# Threshold of the uniform index-coupled DFB laser, and its two-cell model

## Statement

A uniform index grating of length $L$ and real coupling coefficient $\kappa>0$ lies between reflectionless ends. Its threshold modes satisfy

$$\gamma L=\pm i\,\kappa L\,\sinh\gamma L,\qquad \gamma^2=\kappa^2+(\alpha-i\delta)^2,\qquad \alpha>0,\ \gamma\neq0 .$$

No mode lies at the Bragg frequency $\delta=0$, and modes at $+\delta$ and $-\delta$ share one threshold gain. For $\kappa L\gg1$ the pair with $\gamma L\to\pm i\pi$ obeys

$$\delta\simeq\pm\sqrt{\kappa^2+(\pi/L)^2},\qquad \alpha L\simeq\left(\frac{\pi}{\kappa L}\right)^2 .$$

If the grating is lumped into $N$ equal cells, the condition becomes

$$\sinh\theta=\pm i\,\sinh\frac{\kappa L}{N}\,\sinh N\theta,\qquad \cosh\theta=\cosh\frac{\kappa L}{N}\,\cosh\frac{(\alpha-i\delta)L}{N},$$

with $\alpha>0$ and $\sinh\theta\neq0$. The smallest $N$ that can lase is 2, and there

$$\alpha L=2\ln\coth\frac{\kappa L}{2},\qquad \delta L=\pm\pi,\pm3\pi,\dots$$

## Conventions

The field is $[R(z)e^{-i\beta_0z}+S(z)e^{i\beta_0z}]e^{i\omega t}$, where $\beta_0$ is the Bragg wavenumber and $\delta=\beta-\beta_0$. The net amplitude gain $\alpha$ is uniform, and the intensity gain is $2\alpha$. With $p=\alpha-i\delta$, the slowly varying envelopes obey

$$R'=pR-i\kappa S,\qquad S'=i\kappa R-pS .$$

No light enters, so $R(0)=0$ and $S(L)=0$. If $T$ carries $(R,S)$ from $0$ to $L$, a nonzero field requires $T_{22}=0$.

## Proof for N cells

Each cell has length $L/N$. It consists of half a gain section, a point coupler of strength $k=\kappa L/N$, and another half section. With $g=pL/N$ its matrix is

$$M=\begin{pmatrix}e^{g}\cosh k&-i\sinh k\\ i\sinh k&e^{-g}\cosh k\end{pmatrix},\qquad \det M=1 .$$

Half the trace is $\cosh\theta=\cosh k\cosh g$. For $\sinh\theta\ne0$ the Cayley–Hamilton theorem gives

$$T=M^N=\frac{\sinh N\theta}{\sinh\theta}\,M-\frac{\sinh (N-1)\theta}{\sinh\theta}\,\mathbf 1 .$$

Since $\det T=1$, the condition $T_{22}=0$ implies $T_{12}T_{21}=-1$, that is,

$$\sinh^2 k\,\frac{\sinh^2N\theta}{\sinh^2\theta}=-1 .$$

Its square root is the stated condition. At $\sinh\theta=0$ the ratio squared becomes $N^2$, and the equation has no solution.

**Sign of the gain.** The couplers conserve $|R|^2-|S|^2$, while in the gain sections this difference has slope $2\alpha(|R|^2+|S|^2)$. Its total rise is $|R(L)|^2+|S(0)|^2>0$, so $T_{22}=0$ requires $\alpha>0$. Conversely, $T_{12}T_{21}=-1$ gives $T_{11}T_{22}=0$. Because $T_{11}(p)=T_{22}(-p)$, a zero of $T_{11}$ requires $\alpha<0$. For $\alpha>0$ the stated condition is therefore equivalent to $T_{22}=0$.

**Pairing.** $T_{22}(p^*)=T_{22}(p)^*$, so $\delta$ and $-\delta$ have the same threshold. At $\delta=0$ both $g$ and $\theta$ are real, and the condition would equate a nonzero real number to an imaginary one.

## Two cells in closed form

For $N=1$, $T_{22}=e^{-g}\cosh k$ never vanishes. For $N=2$, with $k=\kappa L/2$ and $2g=(\alpha-i\delta)L$,

$$T_{22}=\sinh^2k+e^{-2g}\cosh^2k=0\quad\Longrightarrow\quad e^{(\alpha-i\delta)L}=-\coth^2\frac{\kappa L}{2} .$$

The modulus gives the gain and the phase gives the odd multiples of $\pi$. An equivalent form is $\sinh(\alpha L/2)=1/\sinh\kappa L$.

Each coupler reflects with amplitude $-i\tanh k$ from either side. The two reflections multiply to $-\tanh^2k$, and this minus sign moves the modes away from the Bragg frequency.

## From cells to the grating

Let $N\to\infty$ at fixed $\kappa L$ and $pL$. Then

$$2N^2(\cosh\theta-1)\to(\kappa^2+p^2)L^2=\gamma^2L^2,$$

so $N\theta\to\gamma L$ and $N\sinh(\kappa L/N)\to\kappa L$. Multiplying the cell condition by $N$ gives the grating condition.

The continuous equations give the same limit directly: $T_{22}=\cosh\gamma L-(p/\gamma)\sinh\gamma L$ and $T_{12}T_{21}=(\kappa/\gamma)^2\sinh^2\gamma L$. The arguments on gain and pairing carry over. At $\gamma=0$ one would need $pL=1$ and $p^2=-\kappa^2$ together, which is impossible for real $\kappa$.

**Strong coupling.** Put $K=\kappa L$ and $\gamma L=i\pi+\varepsilon$, with the lower sign. The condition becomes $i\pi+\varepsilon=iK\sinh\varepsilon$, whose small solution is $\varepsilon=\pi/K-i\pi/K^2+O(K^{-3})$. Hence

$$(\alpha-i\delta)^2L^2=\gamma^2L^2-K^2=-(K^2+\pi^2)+\frac{2i\pi^2}{K}+O(K^{-2}),$$

where the imaginary part of the remainder is $O(K^{-3})$. The real part gives $|\delta|L\simeq\sqrt{K^2+\pi^2}$. The imaginary part gives $\alpha L\simeq\pi^2/(K|\delta|L)\simeq(\pi/K)^2$. Conjugation supplies the partner mode.

## Numbers

Consider a model InGaAsP laser with $L$ = 300 µm, Bragg wavelength $\lambda_B$ = 1550 nm and $\kappa L$ = 2.

To solve the grating condition, write $\gamma L=u+iv$ with $u,v>0$. The lower sign gives $u=K\cosh u\sin v$ and $v=-K\sinh u\cos v$, so the first window is $\pi/2<v<\pi$. Eliminating the angle functions gives

$$v=\sinh u\,\sqrt{K^2-\frac{u^2}{\cosh^2u}},$$

which leaves one real equation for $u$. Its root is $u$ = 1.187, with $v$ = 2.804. Then $(\alpha-i\delta)^2=\gamma^2-\kappa^2$ gives the gain and detuning. The table also lists $\kappa L$ = 10.

| $\kappa L$ | Quantity | Two cells | Grating | Strong-coupling formula |
|---|---|---|---|---|
| 2 | $\alpha L$ | 0.545 | 0.985 | 2.47 |
| 2 | $\lvert\delta\rvert L$ | 3.142 | 3.380 | 3.724 |
| 10 | $\alpha L$ | 1.82 × 10⁻⁴ | 0.0911 | 0.0987 |
| 10 | $\lvert\delta\rvert L$ | 3.142 | 10.47 | 10.48 |

At $\kappa L$ = 2 the grating needs an amplitude gain of 32.8 cm⁻¹, or an intensity gain of 65.6 cm⁻¹. The two-cell amplitude gain is 18.2 cm⁻¹.

$\kappa L$ runs along the horizontal axis, and the curves give the threshold gain $\alpha L$ of the grating mode in the first window, of the two-cell model and of the strong-coupling formula. On the logarithmic axes the grating curve approaches the straight line of the strong-coupling formula from below, while the two-cell curve bends ever more steeply away from both.

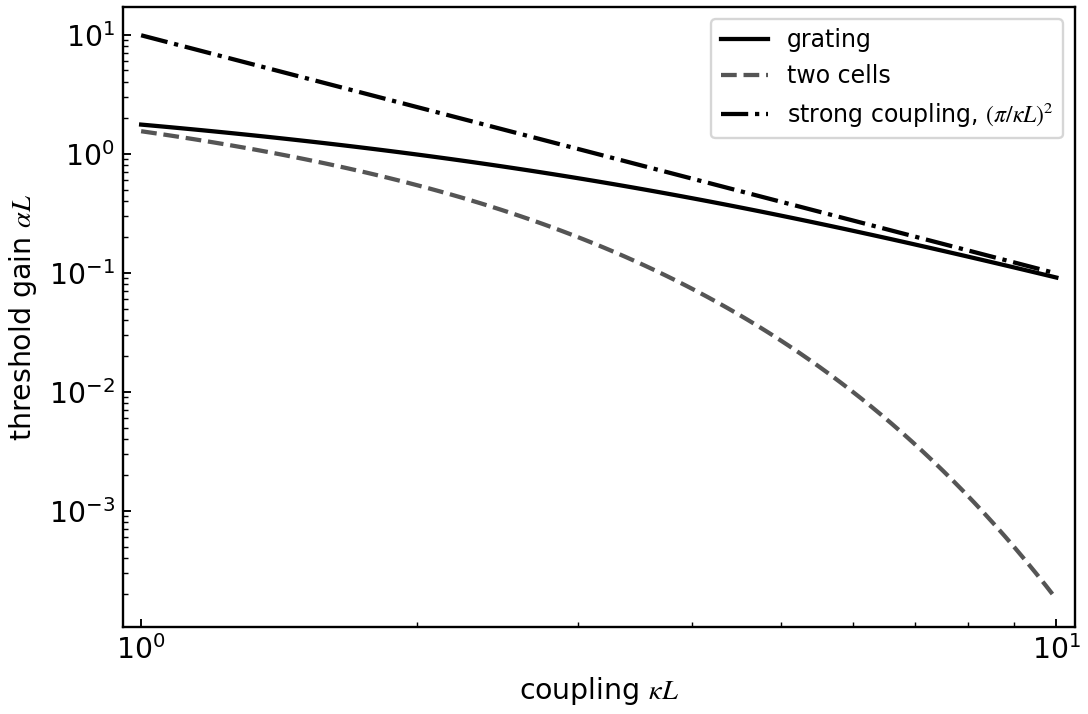

For a constant group index $n_g$, $\delta=n_g(\omega-\omega_B)/c$ and therefore

$$\frac1\lambda=\frac1{\lambda_B}+\frac{\delta}{2\pi n_g}.$$

With an assumed $n_g$ = 3.7, the two grating modes are 2.33 nm apart.

## Comparison

The two-cell model has the same pairing and the same empty Bragg frequency as the grating. It satisfies the cell condition at $N=2$, but its gain differs from the grating limit:

- At $\kappa L$ = 2 its threshold is 0.553 times that of the grating. The strong-coupling formula gives 2.51 times the grating value.
- At $\kappa L$ = 10 the strong-coupling formula is within a tenth of the grating threshold. The two-cell gain, equal to $4\,\mathrm{artanh}\,e^{-\kappa L}$, falls exponentially, whereas the grating gain falls as $(\kappa L)^{-2}$.
- All two-cell modes share one threshold. In the grating at $\kappa L$ = 2, a solution in the next window, $3\pi/2<v<2\pi$, has $|\delta|L$ = 6.30 and the higher gain $\alpha L$ = 1.77.